# The gap of an N-layer semiconductor from coupled band edges

Take a stack of $N$ identical semiconductor layers. Each layer brings one conduction edge and one valence edge, and each edge couples to its counterpart in the neighbouring layers. The gap $E_g(N)$ of the stack then follows from the single-layer gap $E_g(1)$ and two coupling magnitudes $h_c$ and $h_v$:

$$E_g(N)=E_g(1)-2\,(h_c+h_v)\cos\frac{\pi}{N+1}.$$

This guide derives the formula twice. The first route solves the equation for the layer amplitudes. The second finds the extreme energies by completing squares and never solves that equation. At each **Predict** mark, stop and write down your answer before you read on.

## 1. The model

Number the layers $j=1,\dots,N$. Let $\mathbf k_0$ be the in-plane momentum at which the conduction band of the stack has its minimum and the valence band its maximum. The premise is that both extrema stay at this one $\mathbf k_0$ for every $N$ considered. In-plane momentum is conserved, so the gap follows from the Hamiltonian at $\mathbf k_0$ alone.

At $\mathbf k_0$, layer $j$ contributes two orthonormal states: $|c_j\rangle$ with energy $E_c$ and $|v_j\rangle$ with energy $E_v$. The single-layer gap is $E_g(1)=E_c-E_v$. The Hamiltonian has these matrix elements between neighbours:

$$\langle c_{j+1}|H|c_j\rangle=\beta_c,\qquad \langle v_{j+1}|H|v_j\rangle=\beta_v .$$

Both are real and may have either sign. Their magnitudes are $h_c=|\beta_c|$ and $h_v=|\beta_v|$, both taken as nonzero. All other matrix elements between different states are zero, including every one between a conduction state and a valence state.

The Hamiltonian therefore separates into two chains of $N$ sites, one for each edge. The valence levels are filled and the conduction levels are empty, so

$$E_g(N)=(\text{lowest conduction level})-(\text{highest valence level}).$$

This is a positive gap as long as $2(h_c+h_v)\cos[\pi/(N+1)]<E_g(1)$, which is taken as a premise.

The worked example is a model trilayer set up in the role of black phosphorus. Its parameters are assumed: $E_g(1)=$ 2.0 eV, $h_c=$ 0.30 eV and $h_v=$ 0.25 eV. The numbers below belong to this model and are not properties of the real crystal.

> **Predict.** In a bilayer, each edge is a pair of equal levels joined by one coupling. By how much does the gap shrink?

The matrix $\begin{pmatrix}E_c&\beta_c\\ \beta_c&E_c\end{pmatrix}$ has eigenvalues $E_c\pm h_c$. The conduction edge falls by $h_c$, the valence edge rises by $h_v$, and the gap shrinks by $h_c+h_v$. The formula agrees, because $2\cos(\pi/3)=1$.

> **Predict.** The middle layer of a trilayer has two neighbours. Does the shrinkage double when the third layer is added?

Keep your answer. Both routes will settle it.

## 2. Route one: standing waves across the stack

### The amplitude equation

Write a conduction state as $\sum_j a_j|c_j\rangle$. Projecting $H|\psi\rangle=E|\psi\rangle$ on layer $j$ gives

$$(E-E_c)\,a_j=\beta_c\,(a_{j-1}+a_{j+1}).$$

Layer 1 has no neighbour below and layer $N$ has none above. The same equation covers these end layers if two fictitious amplitudes are set to zero:

$$a_0=0,\qquad a_{N+1}=0 .$$

With the scaled energy $x=(E-E_c)/\beta_c$, the problem becomes

$$a_{j+1}+a_{j-1}=x\,a_j .$$

> **Predict.** Which simple function of $j$ vanishes at $j=0$ and returns a multiple of itself when its two neighbouring values are added?

The sine does. From the addition theorem,

$$\sin[(j+1)\theta]+\sin[(j-1)\theta]=2\cos\theta\,\sin(j\theta).$$

So $a_j=\sin(j\theta)$ solves the equation with $x=2\cos\theta$, and $a_0=0$ holds for any $\theta$.

### The second end fixes the angle

The remaining condition is $\sin[(N+1)\theta]=0$. It gives

$$\theta_m=\frac{m\pi}{N+1},\qquad m=1,2,\dots,N .$$

The values $m=0$ and $m=N+1$ are left out because they make every amplitude zero.

> **Predict.** How can you be sure that no level has been missed?

Count them. The cosine decreases strictly between $0$ and $\pi$, so the $N$ numbers $2\cos\theta_m$ are all different. An $N\times N$ matrix has at most $N$ different eigenvalues. The list is therefore complete:

$$E_m^{(c)}=E_c+2\beta_c\cos\theta_m,\qquad E_m^{(v)}=E_v+2\beta_v\cos\theta_m .$$

### Picking the two edges

The largest cosine is $\cos\theta_1$. The smallest is $\cos\theta_N$, and since $\theta_N=\pi-\theta_1$ it equals $-\cos\theta_1$. The levels of each chain lie symmetrically about the single-layer energy.

> **Predict.** Suppose $\beta_c$ changes sign. Does the lowest conduction level move?

It does not. For $\beta_c<0$ the lowest level is $m=1$, and for $\beta_c>0$ it is $m=N$. In both cases its energy is

$$E_c-2h_c\cos\frac{\pi}{N+1}.$$

By the same argument the highest valence level is

$$E_v+2h_v\cos\frac{\pi}{N+1}.$$

Subtracting the second from the first gives

$$E_g(N)=E_g(1)-2(h_c+h_v)\cos\frac{\pi}{N+1}.$$

Both couplings narrow the gap, whatever their signs. This completes the first derivation.

### The trilayer by this route

For $N=3$ the scaled energies are the roots of $x^3-2x=0$, namely $x=\sqrt2,\,0,\,-\sqrt2$. The $m=1$ state has normalised amplitudes $\left(\tfrac12,\tfrac1{\sqrt2},\tfrac12\right)$, so half of its weight sits in the middle layer. The gap is

$$E_g(3)=E_g(1)-\sqrt2\,(h_c+h_v).$$

The shrinkage grows from the bilayer to the trilayer by the factor $\sqrt2$. It does not double. With the assumed parameters, the model trilayer has a gap of 1.22 eV.

### What the signs do change

The gap is blind to the signs of $\beta_c$ and $\beta_v$, but the optical transitions are not. Add two premises. Light acts within each layer with the same matrix element $P=\langle c_j|\hat p|v_j\rangle$ in every layer and has no matrix elements between layers. The interaction between electron and hole is left out of the model.

Let $a^{(m)}_j$ be the normalised amplitudes of mode $m$. The transition from valence mode $m'$ to conduction mode $m$ has the matrix element

$$P\sum_{j=1}^{N}a^{(m)}_j a^{(m')}_j=P\,\delta_{mm'},$$

because modes with different eigenvalues of a real symmetric matrix are orthogonal. Light therefore connects equal modes, at energies

$$E_g(1)+2(\beta_c-\beta_v)\cos\theta_m .$$

The lowest of these is

$$E_{\rm opt}(N)=E_g(1)-2\,|\beta_c-\beta_v|\cos\frac{\pi}{N+1}.$$

> **Predict.** For which signs does the optical onset coincide with the gap?

For opposite signs, $|\beta_c-\beta_v|=h_c+h_v$ and the onset equals $E_g(N)$. For equal signs, $|\beta_c-\beta_v|=|h_c-h_v|$ and for $N\ge2$ the onset lies above the gap. In the model trilayer with equal signs, the onset is at 1.93 eV, while the gap stays at 1.22 eV.

## 3. Route two: completing squares

This route starts afresh from the model of Section 1. It uses the Rayleigh–Ritz principle: the lowest eigenvalue of a real symmetric matrix is the minimum of its expectation value over normalised real vectors, and the highest eigenvalue is the maximum.

### From energies to one inequality

For real amplitudes with $\sum_j a_j^2=1$, the conduction chain has the expectation value

$$\langle H\rangle_c=E_c+2\beta_c\sum_{j=1}^{N-1}a_ja_{j+1}.$$

Put $x_j=|a_j|$. Each product obeys $\beta_c a_ja_{j+1}\ge -h_c x_jx_{j+1}$, so

$$\langle H\rangle_c\ \ge\ E_c-h_c\,B,\qquad B=2\sum_{j=1}^{N-1}x_jx_{j+1}.$$

> **Predict.** Can the signs of the $a_j$ be chosen so that every product reaches its bound at once?

They can. For $\beta_c<0$ give all amplitudes the same sign. For $\beta_c>0$ let the signs alternate from layer to layer. The open chain has no closed loop that could make these choices conflict.

The lowest conduction level is therefore $E_c-h_c\lambda_N$, where $\lambda_N$ is the largest value of $B$ under $\sum_j x_j^2=1$. In the valence chain the same steps give $\langle H\rangle_v\le E_v+h_vB$, again with equality for suitable signs. Its highest level is $E_v+h_v\lambda_N$. Hence

$$E_g(N)=E_g(1)-(h_c+h_v)\,\lambda_N .$$

One pure number is left to find.

### Peeling off one layer at a time

Consider, for a trial number $\lambda$,

$$Q=\lambda\sum_{j=1}^{N}x_j^2-2\sum_{j=1}^{N-1}x_jx_{j+1}.$$

If $Q\ge0$ for all $x_j$, then $B\le\lambda$ for normalised amplitudes. If $Q=0$ for some nonzero set of nonnegative $x_j$ as well, then the bound is reached and $\lambda=\lambda_N$.

Layer 1 appears in two terms. Complete the square in $x_1$, with $r_1=\lambda$:

$$r_1x_1^2-2x_1x_2=r_1\left(x_1-\frac{x_2}{r_1}\right)^2-\frac{x_2^2}{r_1}.$$

> **Predict.** What coefficient does $x_2^2$ now carry?

It started with $\lambda$ and has lost $1/r_1$. The new coefficient is $r_2=\lambda-1/r_1$. Layer 2 now stands where layer 1 stood, and the step repeats:

$$r_j=\lambda-\frac1{r_{j-1}},\qquad j=2,\dots,N .$$

After $N-1$ steps,

$$Q=\sum_{j=1}^{N-1}r_j\left(x_j-\frac{x_{j+1}}{r_j}\right)^2+r_Nx_N^2 .$$

> **Predict.** What must the coefficients $r_1,\dots,r_N$ satisfy for $Q$ to be nonnegative and still reach zero?

It is enough that $r_1,\dots,r_{N-1}$ are positive and $r_N=0$. Then $Q$ is a sum of squares with positive weights. It vanishes when $x_N=1$ and each earlier amplitude is $x_j=x_{j+1}/r_j$, which is positive.

### Finding the right number

Set $\lambda=2\cos\theta$ with $\theta=\pi/(N+1)$. The claim is

$$r_j=\frac{\sin[(j+1)\theta]}{\sin(j\theta)} .$$

It holds for $j=1$, since $\sin2\theta/\sin\theta=2\cos\theta=\lambda$. If it holds for $j-1$, then

$$r_j=2\cos\theta-\frac{\sin[(j-1)\theta]}{\sin(j\theta)}=\frac{\sin[(j+1)\theta]}{\sin(j\theta)},$$

by the addition theorem. The claim follows by induction.

Now read off the signs. For $j\le N-1$ both angles $j\theta$ and $(j+1)\theta$ lie between $0$ and $\pi$, so $r_j>0$. For $j=N$ the numerator is $\sin\pi=0$, so $r_N=0$. Both requirements are met, and

$$\lambda_N=2\cos\frac{\pi}{N+1}.$$

Inserting this into the gap gives

$$E_g(N)=E_g(1)-2(h_c+h_v)\cos\frac{\pi}{N+1}.$$

This completes the second derivation.

### The trilayer by this route

With $\lambda=\sqrt2$ the coefficients are $r_1=\sqrt2$, $r_2=1/\sqrt2$ and $r_3=0$. Written out,

$$\sqrt2\,(x_1^2+x_2^2+x_3^2)-2x_1x_2-2x_2x_3=\sqrt2\left(x_1-\frac{x_2}{\sqrt2}\right)^2+\frac1{\sqrt2}\left(x_2-\sqrt2\,x_3\right)^2 .$$

Expand the right side to check it. It vanishes for $x_1:x_2:x_3=1:\sqrt2:1$, the same ratio of layer amplitudes as in the $m=1$ standing wave.

## 4. What each route assumes

**Both routes** rest on the model of Section 1:

- Both band extrema stay at one in-plane momentum $\mathbf k_0$ for every $N$ considered.
- All layers, including the outer ones, have the same $E_c$ and $E_v$.
- Coupling acts between nearest layers, and conduction states do not couple to valence states.
- The layer states are orthonormal.
- The conduction levels stay above the valence levels.

**Route one** also needs the same coupling between every pair of neighbours, because a single $x$ and a single $\theta$ must serve the whole stack. In return it yields all $2N$ levels and their amplitudes, and with them the optical onset.

**Route two** needs the Rayleigh–Ritz principle and equal couplings for the equality. Its inequality needs less. Let the couplings vary from one pair of layers to the next, with magnitudes no larger than $h_c$ and $h_v$. The step $\langle H\rangle_c\ge E_c-h_cB$ survives, and so does its valence counterpart. With the other premises unchanged,

$$E_g(N)\ \ge\ E_g(1)-2(h_c+h_v)\cos\frac{\pi}{N+1}.$$

> **Predict.** In a trilayer, one conduction coupling has magnitude $h_c$ and the other $h_c/2$. How far does the conduction edge fall?

For couplings $\beta_1$ and $\beta_2$, the characteristic equation of the three-site chain, with $\varepsilon=E-E_c$, is $\varepsilon^3-(\beta_1^2+\beta_2^2)\varepsilon=0$. The edge falls by $\sqrt{\beta_1^2+\beta_2^2}=\tfrac{\sqrt5}{2}h_c$. This is less than $\sqrt2\,h_c$, as the inequality demands.

## 5. Using the result

As $N$ grows, $\pi/(N+1)$ falls and its cosine rises, so the gap decreases with every added layer. The model parameters give:

| $N$ | $2\cos[\pi/(N+1)]$ | $E_g(N)$ (eV) |
|---|---|---|
| 1 | 0 | 2.000 |
| 2 | 1 | 1.450 |
| 3 | 1.414 | 1.222 |
| 4 | 1.618 | 1.110 |
| 5 | 1.732 | 1.047 |
| $N\to\infty$ | 2 | 0.900 |

> **Predict.** How does the gap approach its limit $E_g(\infty)=E_g(1)-2(h_c+h_v)$?

Use $1-\cos\theta=2\sin^2(\theta/2)$:

$$E_g(N)-E_g(\infty)=4(h_c+h_v)\sin^2\frac{\pi}{2(N+1)} .$$

Multiplied by $(N+1)^2$, this difference tends to $\pi^2(h_c+h_v)$. The leading approach to the limit therefore goes as $1/(N+1)^2$.

The plot below shows the gap of the model stack as points, for $E_g(1)=$ 2.0 eV, $h_c=$ 0.30 eV and $h_v=$ 0.25 eV, together with the leading form $E_g(\infty)+\pi^2(h_c+h_v)/(N+1)^2$ as a curve. The curve lies clearly too high for the single layer, but it closes in on the points within a few layers, and both then sink slowly towards the limit.

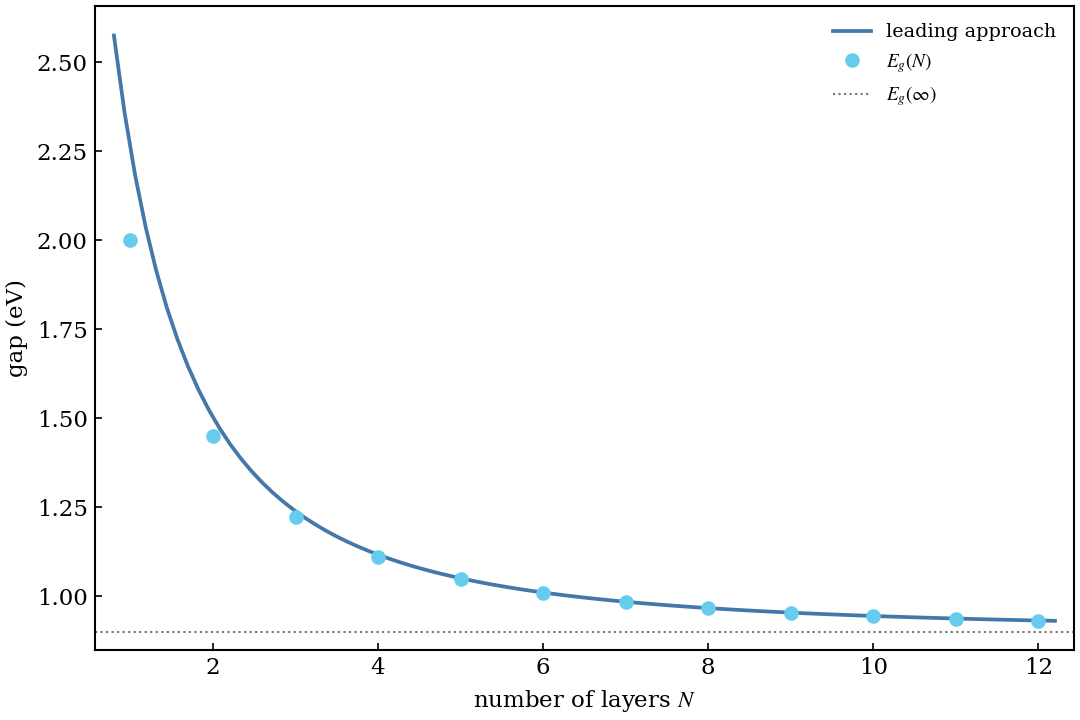

**Exercise 1.** A model stack has the given gaps $E_g(1)=$ 1.8 eV and $E_g(2)=$ 1.4 eV. Find $E_g(3)$ without knowing $h_c$ and $h_v$ separately.

*Solution.* The bilayer gives $h_c+h_v=E_g(1)-E_g(2)=$ 0.400 eV. The trilayer gap is

$$E_g(3)=E_g(1)-\sqrt2\,[E_g(1)-E_g(2)],$$

which is 1.23 eV. The gaps fix the sum of the couplings and leave their split between the two edges open.

**Exercise 2.** With the parameters of the table, how many layers bring the gap to within $\delta=$ 0.05 eV of its limit?

*Solution.* Setting the difference above to at most $\delta$ gives

$$N\ \ge\ \frac{\pi}{2\arcsin\sqrt{\delta/[4(h_c+h_v)]}}-1 .$$

The right side is 9.38, so the smallest whole number of layers is 10.